# Thermoelectric counterflow and the flux in a bimetallic superconducting ring

**Conventions and premises.** SI units are used. The electron charge is $-e$, and $\Phi_0=h/2e$. The condensate $\psi=|\psi|e^{i\theta}$ consists of pairs of charge $-2e$, mass $m^*$ and density $|\psi|^2$. The total current density is $\mathbf j=\mathbf j_s+\mathbf j_n$, with the local laws

$$\mathbf j_s=-\frac{2e}{m^*}\,\mathrm{Re}\left[\psi^*(-i\hbar\nabla+2e\mathbf A)\psi\right],\qquad \mathbf j_n=\sigma\boldsymbol{\mathcal E}-\eta\nabla T .$$

Here $\sigma$ is the conductivity and $\eta$ the thermoelectric coefficient of the quasiparticles. The driving field is $\boldsymbol{\mathcal E}=\mathbf E+\nabla\mu/e$, where $\mathbf E=-\nabla\varphi-\partial_t\mathbf A$ and $\mu$ is the chemical potential per electron. Quasiparticles and condensate are taken to share one electrochemical potential $\mu-e\varphi$ (no charge imbalance), and the phase obeys the Josephson relation $\hbar\,\partial_t\theta=-2(\mu-e\varphi)$.

Each metal is homogeneous, isotropic, nonmagnetic and below its critical temperature. Within one metal, $|\psi|$ and $\eta$ are functions of the local temperature, with no other dependence on position.

## Problem 1. Fluxoid and voltage

(a) Express $\mathbf j_s$ through the penetration depth $\lambda$, defined by $\lambda^2=m^*/(4\mu_0e^2|\psi|^2)$, and derive fluxoid quantisation.

(b) Show that a stationary temperature gradient produces no voltage.

**Solution.** (a) The gradient of $|\psi|$ contributes an imaginary term to the bracket in $\mathbf j_s$ and drops out. What remains is $\mathbf j_s=-(2e|\psi|^2/m^*)(\hbar\nabla\theta+2e\mathbf A)$. Since $\hbar/2e=\Phi_0/2\pi$,

$$\mu_0\lambda^2\,\mathbf j_s=-\frac{\Phi_0}{2\pi}\nabla\theta-\mathbf A. \tag{1}$$

Take a closed contour $C$ on which $\psi\neq0$. Because $\psi$ is single valued, $\theta$ changes around $C$ by a multiple of $2\pi$, which we write as $-2\pi n$. By Stokes' theorem, $\oint_C\mathbf A\cdot d\mathbf l$ is the flux $\Phi$ through $C$, counted positive by the right-hand rule. Hence

$$\Phi+\mu_0\oint_C\lambda^2\,\mathbf j_s\cdot d\mathbf l=n\Phi_0. \tag{2}$$

(b) Differentiate (1) with respect to time and insert the Josephson relation:

$$\partial_t\left(\mu_0\lambda^2\mathbf j_s\right)=\frac1e\nabla(\mu-e\varphi)-\partial_t\mathbf A=\boldsymbol{\mathcal E}.$$

In a stationary state the left side vanishes, so $\boldsymbol{\mathcal E}=0$. With $\mathbf A$ independent of time, the electrochemical potential is then uniform. The voltage between two points is the difference of this potential divided by $-e$, and it is zero. The quasiparticle current persists:

$$\mathbf j_n=-\eta\nabla T. \tag{3}$$

All states considered from here on are stationary.

## Problem 2. Counterflow in one metal

An isolated, simply connected body of one metal has an arbitrary temperature distribution $T(\mathbf r)$. No magnetic field is applied. Show that $\mathbf j$ and $\mathbf B$ vanish, and find the phase difference between two points at temperatures $T_1$ and $T_2$.

**Solution.** Introduce a function of temperature with the dimension of flux,

$$G(T)=\mu_0\int_0^T\lambda^2(T')\,\eta(T')\,dT'.$$

By (3) and the chain rule, $\mu_0\lambda^2\mathbf j_n=-\nabla G$. This step uses homogeneity and isotropy, which make $\lambda^2\eta$ a scalar function of $T$. Adding (1) gives

$$\mu_0\lambda^2\,\mathbf j+\mathbf A=-\nabla\chi,\qquad \chi=\frac{\Phi_0}{2\pi}\theta+G(T). \tag{4}$$

In a simply connected body $\chi$ is single valued. Multiply (4) by $\mathbf j$ and integrate over the body. The right side gives zero after integration by parts, because $\nabla\cdot\mathbf j=0$ and no current crosses the surface. Ampère's law $\nabla\times\mathbf B=\mu_0\mathbf j$ turns the integral of $\mathbf j\cdot\mathbf A$ into that of $B^2/\mu_0$ over all space. Therefore

$$\int_{\rm body}\mu_0\lambda^2j^2\,dV+\int_{\rm space}\frac{B^2}{\mu_0}\,dV=0.$$

Neither integrand can be negative, so $\mathbf j=0$ and $\mathbf B=0$. The supercurrent cancels the quasiparticle current at every point:

$$\mathbf j_s=-\mathbf j_n=\eta\nabla T. \tag{5}$$

Since $\mathbf B=0$, we may choose the gauge $\mathbf A=0$. Equation (4) then makes $\chi$ constant, and

$$\theta(T_2)-\theta(T_1)=-\frac{2\pi}{\Phi_0}\left[G(T_2)-G(T_1)\right]. \tag{6}$$

The temperature gradient thus produces a phase difference, with neither a voltage nor a magnetic field.

## Problem 3. The interior of a thick wall

A ring can enclose flux, so a field may be present at its surface. Consider a plane wall $0<x<d$ with $B_z(0)=B_0$ and $B_z(d)=0$. Treat $\lambda$ as constant, on the premise that it changes over lengths much greater than $\lambda$ itself. Show that (5) holds in the middle of the wall when $d\gg\lambda$.

**Solution.** The curl of (4) removes $\nabla\chi$, and with it the thermoelectric term:

$$\nabla\times\left(\lambda^2\nabla\times\mathbf B\right)+\mathbf B=0.$$

For the wall this reads $\lambda^2B_z''=B_z$. With $\mu_0j_y=-B_z'$, the solution is

$$B_z=B_0\frac{\sinh[(d-x)/\lambda]}{\sinh(d/\lambda)},\qquad j_y=\frac{B_0}{\mu_0\lambda}\,\frac{\cosh[(d-x)/\lambda]}{\sinh(d/\lambda)}.$$

On the midplane the total current therefore contributes to the line integral in (2), per unit length,

$$\mu_0\lambda^2j_y(d/2)=\frac{B_0\lambda}{2\sinh(d/2\lambda)}. \tag{7}$$

For $d\gg\lambda$ this falls as $B_0\lambda\,e^{-d/2\lambda}$. A field on the other face adds a mirror-image solution with the same decay. We call a ring *thick* in the limit $d/\lambda\to\infty$, in which $\mathbf j=0$, and hence (5), holds along a contour in the middle of the wall.

## Problem 4. Flux in a ring of two metals

A thick ring consists of arms $a$ and $b$ of different metals. One contact is at the uniform temperature $T_1$, the other at the uniform temperature $T_2>T_1$. Assume that $\theta$ is continuous across both contacts. Find the enclosed flux.

**Solution.** Orient the interior contour $C$ so that it runs **from the cold to the hot contact through $b$ and returns through $a$**. On it, (5) gives $\mathbf j_s\cdot d\mathbf l=\eta\,dT$, so

$$\oint_C\lambda^2\,\mathbf j_s\cdot d\mathbf l=\int_{T_1}^{T_2}\lambda_b^2\eta_b\,dT+\int_{T_2}^{T_1}\lambda_a^2\eta_a\,dT.$$

Substitution in (2) yields

$$\boxed{\Phi=n\Phi_0+\Phi_T,\qquad \Phi_T=\mu_0\int_{T_1}^{T_2}\left(\lambda_a^2\eta_a-\lambda_b^2\eta_b\right)dT.} \tag{8}$$

The thermoelectric flux $\Phi_T$ vanishes for identical metals and for equal contact temperatures. It contains neither the dimensions of the ring nor the temperature profiles along the arms.

The integer $n$ stays fixed as long as $\psi$ changes continuously and does not vanish on $C$. Warming one contact from $T_1$ to $T_2$ under this condition changes the flux by $\Phi_T$, which is not quantised.

## Problem 5. The logarithm near the critical temperature

Let $T_{ca}<T_{cb}$ be the critical temperatures, and put $\delta=T_{ca}-T_2>0$.

(a) Suppose that $\lambda_a^{-2}$ vanishes linearly at $T_{ca}$ while $\eta_a$ stays finite and nonzero, in such a way that

$$\mu_0\lambda_a^2\eta_a=\frac{K_a}{T_{ca}-T}+r(T).$$

Let $r$ and $\lambda_b^2\eta_b$ be bounded between $T_1$ and $T_{ca}$. Find the behaviour of $\Phi_T$ for small $\delta$.

(b) Evaluate $\Phi_T$ for the assumed model laws

$$\lambda_i^2=\frac{\lambda_{i0}^2}{1-t_i^4},\qquad \eta_i=\eta_{i0}\,t_i^3,\qquad t_i=\frac{T}{T_{ci}},\qquad i=a,b.$$

(c) Find the range of $\delta$ in which the ring is thick.

**Solution.** (a) Integrating the pole in (8) gives

$$\Phi_T=K_a\ln\frac{T_{ca}-T_1}{\delta}+\int_{T_1}^{T_2}\left(r-\mu_0\lambda_b^2\eta_b\right)dT.$$

The last integral has a finite limit as $\delta\to0$. The flux therefore grows in magnitude as $-K_a\ln(T_{ca}-T_2)$ plus a constant. In this limit each tenfold reduction of $\delta$ adds $K_a\ln10$.

(b) Since $4t^3/(1-t^4)$ is the derivative of $-\ln(1-t^4)$,

$$G_i(T)=-K_i\ln\left(1-t_i^4\right),\qquad K_i=\tfrac14\mu_0\lambda_{i0}^2\,\eta_{i0}\,T_{ci}.$$

This $K_a$ is the coefficient of the pole in (a), because $(1-t)\,t^3/(1-t^4)\to1/4$ as $t\to1$. Equation (8) becomes

$$\Phi_T=K_a\ln\frac{1-(T_1/T_{ca})^4}{1-(T_2/T_{ca})^4}-K_b\ln\frac{1-(T_1/T_{cb})^4}{1-(T_2/T_{cb})^4}. \tag{9}$$

To leading order in $\delta/T_{ca}$, $1-(T_2/T_{ca})^4=4\delta/T_{ca}$. Replacing $T_2$ by $T_{ca}$ in the logarithm of arm $b$ changes it by $\ln[1+(T_{ca}^4-T_2^4)/(T_{cb}^4-T_{ca}^4)]$, which is less than $\delta/(T_{cb}-T_{ca})$. Up to terms that vanish with $\delta$,

$$\Phi_T\simeq K_a\ln\frac{T_{ca}\left[1-(T_1/T_{ca})^4\right]}{4\delta}-K_b\ln\frac{1-(T_1/T_{cb})^4}{1-(T_{ca}/T_{cb})^4}. \tag{10}$$

(c) The same expansion gives $\lambda_a^2(T_2)\simeq\lambda_{a0}^2T_{ca}/4\delta$. The premise $\lambda_a(T_2)\ll d$ thus requires

$$\delta\gg\delta_d=\frac{T_{ca}\,\lambda_{a0}^2}{4d^2}. \tag{11}$$

Problem 3 also assumes that $\lambda$ varies slowly. At the hot end, $\lambda_a\propto(T_{ca}-T)^{-1/2}$ changes over the length $2\delta/|\nabla T|$, so this premise requires $\lambda_a(T_2)\,|\nabla T|\ll2\delta$.

Equation (10) applies for $\delta_d\ll\delta\ll\min(T_{ca},\,T_{cb}-T_{ca})$, provided that $\lambda_b\ll d$ and that $\lambda$ varies slowly in both arms. It therefore does not imply an infinite flux in a ring of finite thickness.

## Problem 6. A model of a tin–niobium loop

Model a Sn–Nb loop by the laws of Problem 5(b), with arm $a$ in the place of tin and arm $b$ in the place of niobium. All parameters in the table are assumed, and the results are those of the model.

| Assumed parameter | Arm $a$ | Arm $b$ |
|---|---|---|
| $T_{ci}$ (K) | 4 | 9 |
| $\lambda_{i0}$ (nm) | 50 | 40 |
| $\eta_{i0}$ (A m⁻¹ K⁻¹) | 100 | 50 |

Assume also a wall thickness $d$ of 0.05 mm and arms of length $L$ equal to 10 mm, along which the temperature varies linearly. The cold contact is at 3 K, the hot contact is 10 mK below $T_{ca}$, and $n=0$.

(a) Check the premises of Problem 3.

(b) Find the counterflow at the hot end of arm $a$, and the phase difference that this arm would carry as an isolated bar.

(c) Find the flux, and compare it with the values for $\delta$ equal to 100 mK and 1 mK.

**Solution.** (a) The hot contact is at 3.99 K. Both penetration depths increase with temperature. At the hot contact $\lambda_a$ is 501 nm and $\lambda_b$ is 40.8 nm, so $\lambda_a(T_2)$ is the largest value in the ring.

The ratio $d/\lambda_a(T_2)$ is 99.8, and the factor $1/[2\sinh(d/2\lambda_a)]$ in (7) is 2.1 × 10⁻²². The bound $\delta_d$ of (11) is 0.0010 mK, far below all three values of $\delta$.

The gradient $|\nabla T|=(T_2-T_1)/L$ is 99 K/m. At the hot end, $\lambda_a$ changes over the length

$$\frac{\lambda_a}{|\nabla\lambda_a|}=\frac{T_{ca}\left(1-t_a^4\right)}{2t_a^3\,|\nabla T|},$$

which is 0.203 mm, or 405 times $\lambda_a$. At the smallest $\delta$, 1 mK, this length is 12.7 times $\lambda_a$. The wall is thick, and $\lambda_a$ varies slowly.

(b) By (5), the supercurrent density at the hot end is $\eta_a(T_2)|\nabla T|$, which equals 9830 A/m². It points towards the hot contact, and an equal quasiparticle current density points towards the cold one. By (6), the phase difference between the hot and cold ends of the isolated bar would be −0.00404 rad.

(c) In units of $\Phi_0$, the scale $K_a$ is 1.52 × 10⁻⁴ and $K_b$ is 1.09 × 10⁻⁴. The two logarithms in (9) are 4.23 for arm $a$ and 0.0270 for arm $b$. The term of arm $b$ is 0.46 percent of that of arm $a$. The three hot-contact temperatures give:

| $\delta$ (mK) | $\Phi_T/\Phi_0$ from (9) | $\Phi_T/\Phi_0$ from (10) |
|---|---|---|
| 100 | 2.952 × 10⁻⁴ | 2.890 × 10⁻⁴ |
| 10 | 6.395 × 10⁻⁴ | 6.389 × 10⁻⁴ |
| 1 | 9.887 × 10⁻⁴ | 9.887 × 10⁻⁴ |

The step between successive rows approaches $K_a\ln10$, which is 3.50 × 10⁻⁴ $\Phi_0$.

With the hot contact 10 mK below $T_{ca}$, the model loop encloses a flux of **1.32 × 10⁻¹⁸ Wb, or 6.39 × 10⁻⁴ $\Phi_0$**. The flux is positive: it points along the right-hand normal of the circuit that runs from cold to hot through arm $b$ and back through arm $a$.

How close to $T_{ca}$ must the hot contact be for the flux to follow the logarithmic law? The plot compares (9) with (10) as a function of $\delta$, for the assumed parameters and with the cold contact held at 3 K. The two differ by 2.1 percent at $\delta$ equal to 100 mK and merge at smaller $\delta$ into a straight line that gains $K_a\ln10$ with each tenfold reduction, whereas at large $\delta$ (10) falls below the full result, which goes to zero as $T_2$ approaches $T_1$.

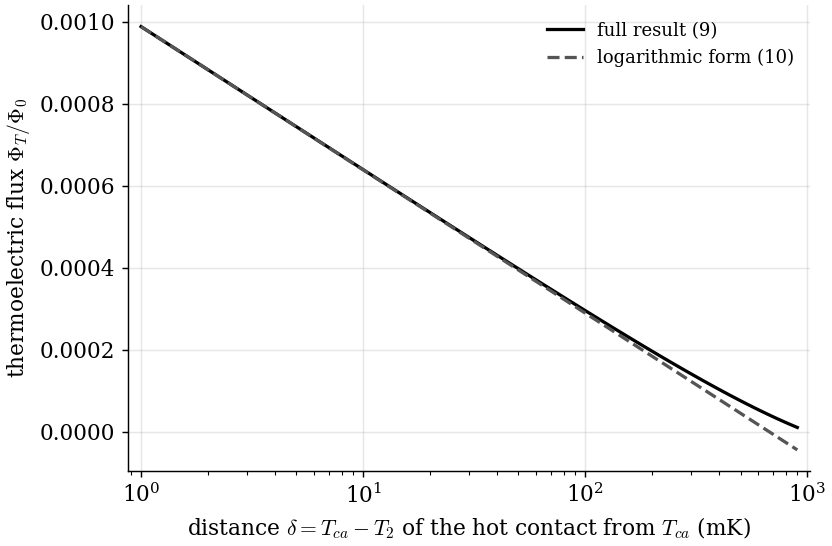

